\section*{Realising a periodic image with a finite set of orders}

A one-dimensional periodic image is a non-negative function with a finite number of harmonics. The derivation below shows that every such function is the squared modulus of one coherent field with a finite number of diffraction orders, and it constructs that field from the roots of a polynomial.

\subsection*{1. Premises and conventions}

A thin mask, periodic along $x$ and uniform along $y$, is illuminated by one monochromatic plane wave of vacuum wavelength $\lambda$ at normal incidence. All lengths are given at wafer scale, the period is $p$, and the image space has refractive index 1. The electric field points along $y$, so the fields of all orders are parallel and add as scalars. With
\begin{equation}
\theta=\frac{2\pi x}{p},\qquad t(x)=\sum_n t_n e^{in\theta},\qquad |t(x)|\le 1,
\end{equation}
the mask transmission $t$ has the order amplitudes $t_n$. Order $n$ travels at an angle $\alpha_n$ with $\sin\alpha_n=n\lambda/p$. The pupil of numerical aperture $\mathrm{NA}$ passes it if $|n|\lambda/p\le\mathrm{NA}$, so the passed orders are $-m,\dots,m$ with
\begin{equation}
m=\left\lfloor \frac{\mathrm{NA}\,p}{\lambda}\right\rfloor .
\label{eq:m}
\end{equation}
In one fixed image plane the field and the intensity are
\begin{equation}
E(x)=\sum_{n=-m}^{m}a_n e^{in\theta},\qquad a_n=H_n t_n,\qquad I(x)=|E(x)|^2 .
\label{eq:field}
\end{equation}
The transfer factors $H_n$ are fixed non-zero complex numbers, which may contain aberration and defocus phases. The complex amplitudes $t_n$ are free, apart from the bound $|t|\le1$. A bar denotes complex conjugation.

\subsection*{2. From orders to harmonics}

Multiplying the sum in \eqref{eq:field} by its conjugate and collecting equal powers of $e^{i\theta}$ gives
\begin{equation}
I=\sum_{k=-2m}^{2m}c_k e^{ik\theta},\qquad
c_k=\sum_n a_{n+k}\,\bar a_n ,
\label{eq:auto}
\end{equation}
where amplitudes outside $-m,\dots,m$ are zero. The largest difference between two order indexes is $2m$, so no harmonic above $2m$ can occur. The question is the reverse one: given coefficients $c_k$ with $I\ge0$, do amplitudes $a_n$ exist that satisfy \eqref{eq:auto}?

Taking $E=\sqrt{I}$ does not settle it. For $I=1+\cos\theta$ this choice is $\sqrt2\,|\cos(\theta/2)|$, whose slope jumps at $\theta=\pi$. A finite sum of orders has a continuous slope, so this field needs infinitely many orders. The field $(1+e^{i\theta})/\sqrt2$ has the same intensity and needs two. The phase of the field is therefore the freedom to be used.

\subsection*{3. The statement}

Let
\begin{equation}
I(\theta)=\sum_{k=-N}^{N}c_k e^{ik\theta}\ge 0\quad\text{for all real }\theta .
\label{eq:target}
\end{equation}
Then there are complex numbers $b_0,\dots,b_N$ such that
\begin{equation}
I(\theta)=\left|A(e^{i\theta})\right|^2,\qquad A(z)=\sum_{n=0}^{N}b_n z^n .
\label{eq:FR}
\end{equation}
This is the Fej\'er--Riesz theorem. Its proof occupies the next three sections.

If $I$ is zero everywhere, $A=0$ suffices. Otherwise let $M\le N$ be the largest index with $c_M\ne0$. If $M=0$, then $I=c_0>0$ and $A=\sqrt{c_0}$ suffices. For $M\ge1$ a polynomial $A$ of degree $M$ will be found, and the coefficients $b_{M+1},\dots,b_N$ are set to zero.

\subsection*{4. Roots come in mirrored pairs}

Since $I$ is real, $c_{-k}=\bar c_k$. Define
\begin{equation}
P(z)=z^M\sum_{k=-M}^{M}c_k z^k .
\label{eq:P}
\end{equation}
This is a polynomial of degree $2M$ with $P(0)=c_{-M}=\bar c_M\ne0$, so it has $2M$ roots, counted with multiplicity, and none of them is zero. On the unit circle, $z=e^{i\theta}$,
\begin{equation}
I(\theta)=z^{-M}P(z).
\label{eq:IP}
\end{equation}
For $z\neq0$ the relation $c_{-k}=\bar c_k$ gives
\begin{equation}
z^{2M}\,\overline{P(1/\bar z)}
=z^{2M}z^{-M}\sum_{k=-M}^{M}\bar c_k z^{-k}
=z^{M}\sum_{k=-M}^{M}c_{-k} z^{-k}=P(z).
\label{eq:sym}
\end{equation}
Let $\zeta$ be a root of multiplicity $\mu$, so that $P(z)=(z-\zeta)^\mu R(z)$ with $R(\zeta)\ne0$. Inserting this form on the left of \eqref{eq:sym} yields
\begin{equation}
P(z)=z^{2M-\mu}\,(1-\bar\zeta z)^\mu\;\overline{R(1/\bar z)} .
\end{equation}
At $z=1/\bar\zeta$ the last factor equals $\overline{R(\zeta)}\ne0$, and the power of $z$ is non-zero too. Hence $1/\bar\zeta$ is a root with the same multiplicity $\mu$. The points $\zeta$ and $1/\bar\zeta$ have the same argument and reciprocal moduli: one lies inside the unit circle and the other outside, or both coincide on the circle.

\subsection*{5. Roots on the circle have even multiplicity}

Up to here the argument has used that $I$ is real. Non-negativity enters now. Let $\zeta=e^{i\theta_0}$ be a root of multiplicity $\mu$. Near $\theta_0$,
\begin{equation}
e^{i\theta}-e^{i\theta_0}=i\zeta(\theta-\theta_0)\left[1+O(\theta-\theta_0)\right],
\end{equation}
and \eqref{eq:IP} becomes
\begin{equation}
I(\theta)=C(\theta-\theta_0)^\mu\left[1+O(\theta-\theta_0)\right],\qquad
C=\zeta^{-M}(i\zeta)^\mu R(\zeta)\ne0 .
\end{equation}
The constant $C$ is the limit of the real quantity $I/(\theta-\theta_0)^\mu$, so it is real. If $\mu$ were odd, $I$ would change sign at $\theta_0$, which contradicts $I\ge0$. Hence $\mu$ is even.

The $2M$ roots can now be arranged in $M$ pairs $(\zeta_j,1/\bar\zeta_j)$. A root off the circle is paired with its mirror partner. A root on the circle, which is its own mirror partner, is paired with another copy of itself. Thus
\begin{equation}
P(z)=c_M\prod_{j=1}^{M}(z-\zeta_j)\left(z-\frac1{\bar\zeta_j}\right).
\label{eq:pairs}
\end{equation}
In each pair off the circle, either member may be given the name $\zeta_j$.

\subsection*{6. Each pair is a squared modulus}

On the unit circle $1/z=\bar z$, and the second factor of a pair can be rewritten as
\begin{equation}
z-\frac{1}{\bar\zeta_j}
=\frac{z}{\bar\zeta_j}\left(\bar\zeta_j-\frac1z\right)
=-\frac{z}{\bar\zeta_j}\,\overline{(z-\zeta_j)} .
\label{eq:factor}
\end{equation}
The $M$ factors $z$ from \eqref{eq:factor} cancel $z^{-M}$ in \eqref{eq:IP}, which leaves
\begin{equation}
I(\theta)=K\prod_{j=1}^{M}\left|e^{i\theta}-\zeta_j\right|^2,\qquad
K=\frac{(-1)^M c_M}{\prod_{j=1}^{M}\bar\zeta_j}.
\label{eq:K}
\end{equation}
Since $I$ is not zero everywhere, there is an angle at which $I>0$. The product is positive there, so $K$ is real and positive. Therefore
\begin{equation}
A(z)=\sqrt K\prod_{j=1}^{M}(z-\zeta_j)
\label{eq:A}
\end{equation}
satisfies \eqref{eq:FR}, and the theorem is proved.

\subsection*{7. All fields with the same image}

Suppose $c_N\ne0$, so that $M=N$, and let $B(z)=\sum_{n=0}^N b_nz^n$ be any polynomial with $|B(e^{i\theta})|^2=I(\theta)$. The highest harmonic is $c_N=b_N\bar b_0$, so neither end coefficient vanishes and $B$ has $N$ non-zero roots $\beta_j$. On the unit circle
\begin{equation}
P(z)=z^N B(z)\overline{B(z)}=B(z)\;z^N\,\overline{B(1/\bar z)}
=B(z)\;\bar b_N\prod_{j=1}^{N}(1-\bar\beta_j z).
\label{eq:unique}
\end{equation}
The first and last expressions are polynomials that agree at infinitely many points, so they agree for all $z$. The roots of $P$ are therefore the $\beta_j$ together with their mirror points $1/\bar\beta_j$. Every solution $B$ thus takes one member from each pair in \eqref{eq:pairs}, and its leading coefficient has modulus $\sqrt K$ for that selection.

The remaining freedom is a constant phase and the choice of members. A mirrored pair off the circle whose two roots have multiplicity $\mu$ offers $\mu+1$ different selections, because the number of copies taken from inside the circle can be $0,1,\dots,\mu$. A root on the circle offers no choice. The number of different fields, up to a constant phase, is the product of the factors $\mu+1$ over all mirrored pairs off the circle.

\subsection*{8. Diffraction orders and the mask}

The polynomial $A$ has powers $0$ to $N$, while the pupil passes orders $-m$ to $m$. Set $N=2m$ and shift the index:
\begin{equation}
E(x)=e^{-im\theta}A(e^{i\theta}),\qquad a_n=b_{n+m},\quad n=-m,\dots,m .
\label{eq:shift}
\end{equation}
The prefactor has modulus 1 and leaves the intensity unchanged. Together with Section 2 this gives the result:

\begin{quote}
Under the premises of Section 1, the images that orders $-m$ to $m$ can form in a given plane are, up to a brightness factor, all non-negative profiles of period $p$ with harmonics up to $2m$.
\end{quote}

The brightness factor comes from the bound on the mask. For a target that is not zero everywhere, take
\begin{equation}
t(x)=s\sum_{n=-m}^{m}\frac{a_n}{H_n}e^{in\theta},\qquad
\frac1s=\max_x\left|\sum_{n=-m}^{m}\frac{a_n}{H_n}e^{in\theta}\right| .
\label{eq:mask}
\end{equation}
Then $|t|\le1$, the field behind the pupil is $sE$, and the image is $s^2I$. Its shape is that of the target.

The design procedure has four steps:
\begin{enumerate}
\item Write the target as \eqref{eq:target} and check that it is non-negative.
\item Form $P$ from \eqref{eq:P} and find its roots.
\item Take one root from each pair and form $A$ from \eqref{eq:K} and \eqref{eq:A}.
\item Read off the order amplitudes with \eqref{eq:shift} and the mask with \eqref{eq:mask}.
\end{enumerate}

\subsection*{9. Numerical illustration}

Take a KrF wavelength of 248 nm, $\mathrm{NA}=0.80$ and a period of 700 nm. Then $\mathrm{NA}\,p/\lambda=2.26$, and \eqref{eq:m} gives $m=2$. The second order has $\sin\alpha_2=0.709$ and passes. The third would need $3\lambda/p=1.06$ and is blocked. Five orders are available, and the image may have harmonics up to 4. The transfer factors are assumed to be $H_n=1$ in the chosen plane.

\paragraph{Target.} The desired image is a bright line at $x=0$ with a flat top, separated from its neighbours by a flat dark space:
\begin{equation}
I(x)=\cos^6\frac{\theta}{2}\left(1+3\sin^2\frac{\theta}{2}\right).
\label{eq:example}
\end{equation}
With $v=\sin^2(\theta/2)$ this reads
\begin{equation}
I=(1-v)^3(1+3v)=1-6v^2+8v^3-3v^4,\qquad \frac{dI}{dv}=-12\,v(1-v)^2\le0 .
\end{equation}
The intensity falls steadily from 1 at $x=0$ to 0 at $x=p/2$. Because $v$ is quadratic in $x$ near $x=0$, the top is flat up to a term of fourth order in $x$. Near $x=p/2$ the quantity $1-v$ is quadratic in the distance from that point, so the intensity rises there with the sixth power of the distance.

\paragraph{Roots.} On the unit circle
\begin{equation}
\cos^2\frac\theta2=\frac{(z+1)^2}{4z},\qquad
\sin^2\frac\theta2=-\frac{(z-1)^2}{4z},
\end{equation}
and therefore
\begin{equation}
P(z)=z^4I=-\frac{(z+1)^6(3z-1)(z-3)}{4^4}.
\end{equation}
The root $-1$ lies on the circle with even multiplicity 6, and the roots $1/3$ and $3$ are a mirrored pair. Select $-1$ three times and $1/3$ once. The leading coefficient is $c_4=-3/4^4$ and the product of the selected roots is $-1/3$, so \eqref{eq:K} gives $K=9/4^4$ and $\sqrt K=3/16$. Hence
\begin{equation}
A(z)=\frac{(z+1)^3(3z-1)}{16}=\frac{3z^4+8z^3+6z^2-1}{16}.
\end{equation}

\paragraph{Orders.} The shift by $m=2$ gives
\begin{equation}
a_{-2}=-\frac1{16},\quad a_{-1}=0,\quad a_0=\frac38,\quad a_1=\frac12,\quad a_2=\frac3{16}.
\label{eq:amps}
\end{equation}
The mean intensity is $c_0=\sum_n|a_n|^2=0.430$. Since the largest value of $|E|$ is 1, \eqref{eq:mask} gives $s=1$, and the mask transmission equals the image field:
\begin{equation}
t(x)=\frac38+\frac12\cos\theta+\frac18\cos2\theta
+i\left(\frac12\sin\theta+\frac14\sin2\theta\right).
\label{eq:recipe}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$x$ (nm) & $\mathrm{Re}\,t$ & $\mathrm{Im}\,t$ & $I=|t|^2$\\ \hline
0 & 1 & 0 & 1\\
87.5 & 0.729 & 0.604 & 0.895\\
175.0 & 1/4 & 1/2 & 5/16\\
262.5 & 0.0214 & 0.104 & 0.0112\\
350.0 & 0 & 0 & 0
\end{tabular}
\end{center}

Setting $I=1/2$ gives $v=0.386$. The full width of the bright line at half its peak intensity is then
\begin{equation}
W=\frac{2p}{\pi}\arcsin\sqrt v=299\ \text{nm}.
\end{equation}

\paragraph{What the mask must do.} There is one mirrored pair off the circle, with $\mu=1$. By Section 7 exactly two fields form this image, up to a constant phase. The second uses the root $3$ in place of $1/3$ and has the amplitudes \eqref{eq:amps} in reverse order, up to a common sign. In both fields $|a_2|\ne|a_{-2}|$. A mask with $t(-x)=t(x)$ has $t_{-n}=t_n$, and a mask with real transmission has $t_{-n}=\bar t_n$. Both have $|t_{-2}|=|t_2|$, so with $H_n=1$ neither kind can form this image, although the image itself is symmetric.

The phases matter as much as the magnitudes. If the sign of $a_{-2}$ is reversed and all else is kept, the field becomes $9/8$ at $x=0$ and $1/8$ at $x=p/2$. The dark point then carries a fraction 0.0123 of the intensity at the line centre, where the design \eqref{eq:amps} gives zero.

The intensity $|E|^2$ is plotted over one period against $x/p$ for the design \eqref{eq:amps} and for the field with the sign of $a_{-2}$ reversed, with the magnitudes of all five amplitudes held fixed. The reversal replaces the flat top by a narrower peak of height 1.27 and leaves some light in the dark space.

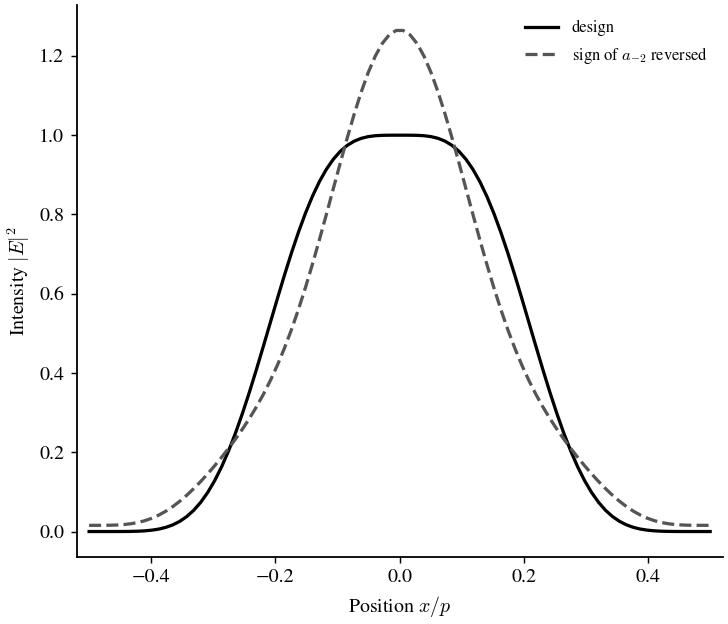

